# Steps in series: add the times

An excess electron in a silicon wafer that is to recombine at a surface must first diffuse there and then be captured. For a wafer of thickness $W$, with diffusion coefficient $D$ and the same surface recombination velocity $S$ on both faces, each step has its own time. Because the steps follow one another, the times add, to a good approximation:

$$\tau_s \approx \frac{W}{2S} + \frac{W^2}{\pi^2 D}$$

Here $\tau_s$ is the decay time due to the surfaces alone, once the density profile has settled into its slowest mode.

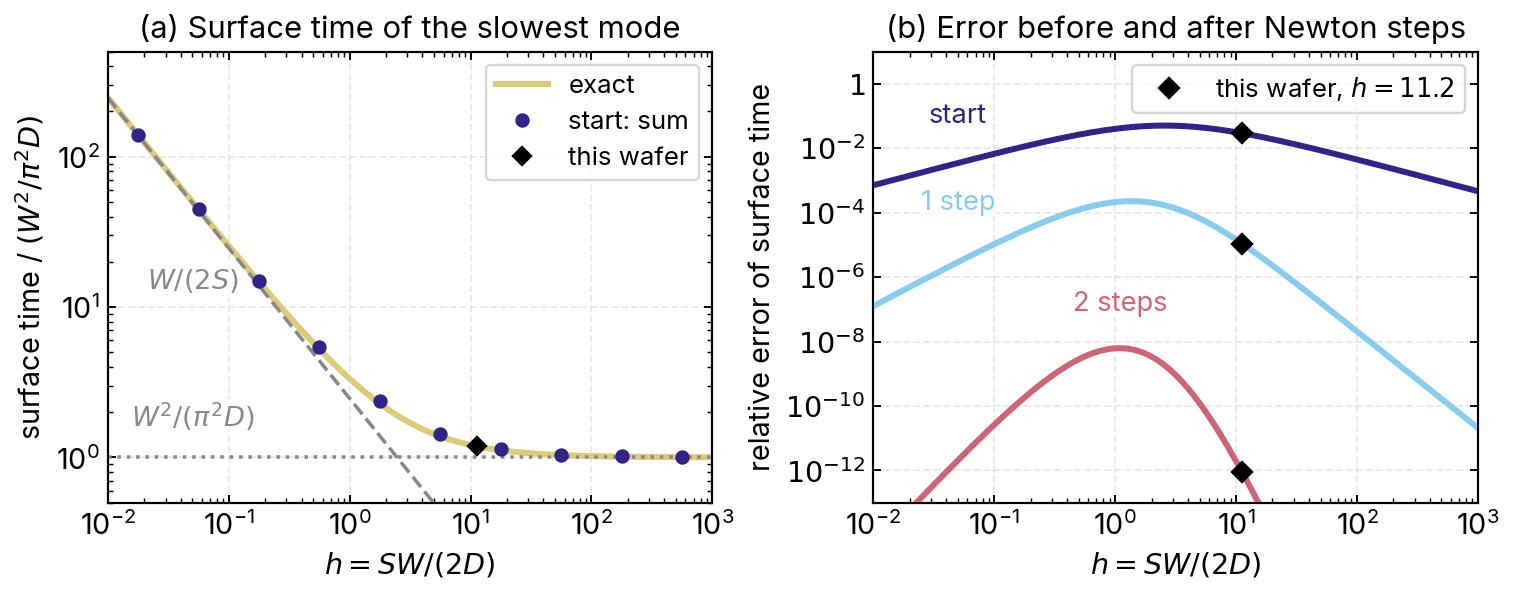

In panel (a), $\tau_s$ is measured in units of the diffusion time $W^2/(\pi^2D)$. The yellow curve is the exact solution of the diffusion model, and the blue dots are the sum. On the left they follow the sloping line, where capture is the bottleneck; on the right they settle on the level one, where diffusion is. The price of the simple sum is the top curve in panel (b). Its peak is the largest error over the range drawn, and it lies close to the $h$ at which the two grey lines of panel (a) cross. (The lower curves show the sum refined by Newton's method.)

The bottleneck decides what thinning does. The black diamond is a model wafer with $W = 525$ µm, $D = 21.3$ cm²/s and $S = 9100$ cm/s. Halving $W$ halves $h$, which takes you left along the yellow curve, from a height of 1.19 up to 1.38, and cuts the unit of time to a quarter. The speed-up is therefore $4 \times 1.19/1.38$, about 3.4, nearer to the 4 of pure diffusion than to the 2 of pure capture.

**Your turn.** A surface coating lowers $S$ to 91 cm/s. Find the new $h$ on panel (a). By what factor does halving $W$ now shorten $\tau_s$?

*Check:* the sum falls from $288.5 + 13.1 = 301.6$ µs to $144.2 + 3.3 = 147.5$ µs, a factor of 2.04.

Cost: the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
